Question: I anneal a model binary alloy and read its domain size L at time t₂. How does L respond if (A) the bulk mobility M is multiplied by r = 0.5 from t = 0, (B) the same cut comes at t₁ < t₂, or (C) bulk diffusion is shut off at t₁ and atoms move along the interfaces instead?

Premises: three dimensions, scalar composition φ, connected domains of both phases, walls much thinner than L with isotropic energy σ, no noise, strain or flow. A single length L(t) sets the pattern, also right after the switch in C.

First, the growth law. With ∂φ/∂t = M∇²(δF/δφ) and uniform M, the free energy per volume falls at the rate

∫d³k/(2π)³ T(k)/(Mk²), where T(k) = ⟨|∂φₖ/∂t|²⟩/volume.

Sharp walls give the Porod tail S ~ 1/(Lk⁴). A wall moving at speed ~ L′ = dL/dt multiplies it by k²L′², so T ~ L′²/(Lk²) for kL ≫ 1. Scaling then reads T = L′²L h(kL), with h(y) ~ y⁻² at large y and h finite at small y. The integral converges at both ends and equals bL′²/M, with b a pure number.

The wall energy per volume is aσ/L, which falls at the rate aσL′/L². Equating the two:

L²L′ = K, K = (a/b)σM, so L³ = 3Kt,

with t counted from where L³ extrapolates to zero.

For interface diffusion, a wall moving at L′ needs a current ~ L′L along it. The dissipation per wall area is ~ (L′L)²/Mₛ, with Mₛ the interface mobility, and the wall area per volume is ~ 1/L. The balance becomes L′²L/Mₛ ~ σL′/L², hence L³L′ = Kₛ and a t^(1/4) law.

Now I predict before computing. I write L₁ = L(t₁) for the unchanged run and τ = t₂/t₁.

A: L shrinks by the factor r^(1/3), a weaker cut than that in M.
B: L shrinks less than in A, because the growth up to t₁ is kept.
C: I set Kₛ = KL₁, so the growth rate is continuous at t₁. From then on L′ falls as 1/L³ instead of 1/L², so L ends below the unchanged run.

The calculation:

unchanged: L = L₁τ^(1/3)
A: L = L₁(rτ)^(1/3)
B: L = L₁[1 + r(τ − 1)]^(1/3)
C: L = L₁[1 + (4/3)(τ − 1)]^(1/4)

I take an assumed L₁ = 40 nm at t₁ = 1 h, and t₂ = 8 h:

unchanged: 80 nm
A: 63.5 nm, down 20.6 %
B: 66.0 nm, down 17.5 %
C: 71.7 nm, down 10.4 %

All three signs agree with the predictions. At t₂ the change of mechanism costs less than the cut in mobility.

Does that order last? With x = t/t₁ − 1, B and C meet when (1 + rx)^(4/3) = 1 + 4x/3. The left side is convex and starts at the same value with a smaller slope, so it crosses the line once at x > 0. That happens at t = 32.9 h. Beyond it C has the smaller domains: the lower exponent outweighs the halved mobility.

A, B and C are each compared with the unchanged run in the figure, as the ratio of domain sizes against time, for r = 0.5 and t₁ = 1 h. A keeps a constant ratio and B levels off towards it, while C starts out above B but keeps falling and ends below both.

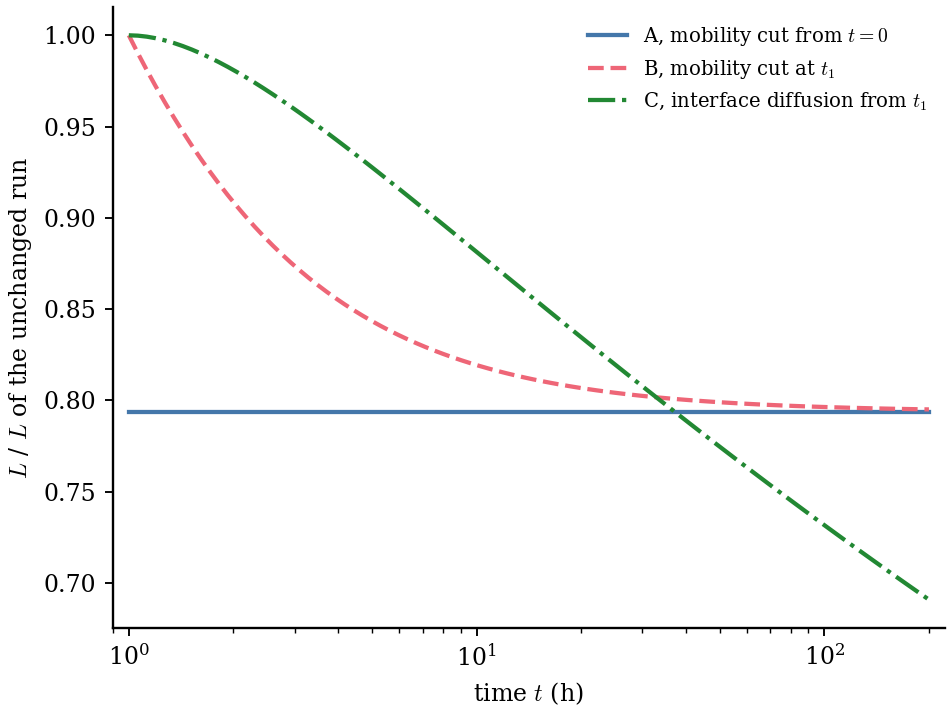

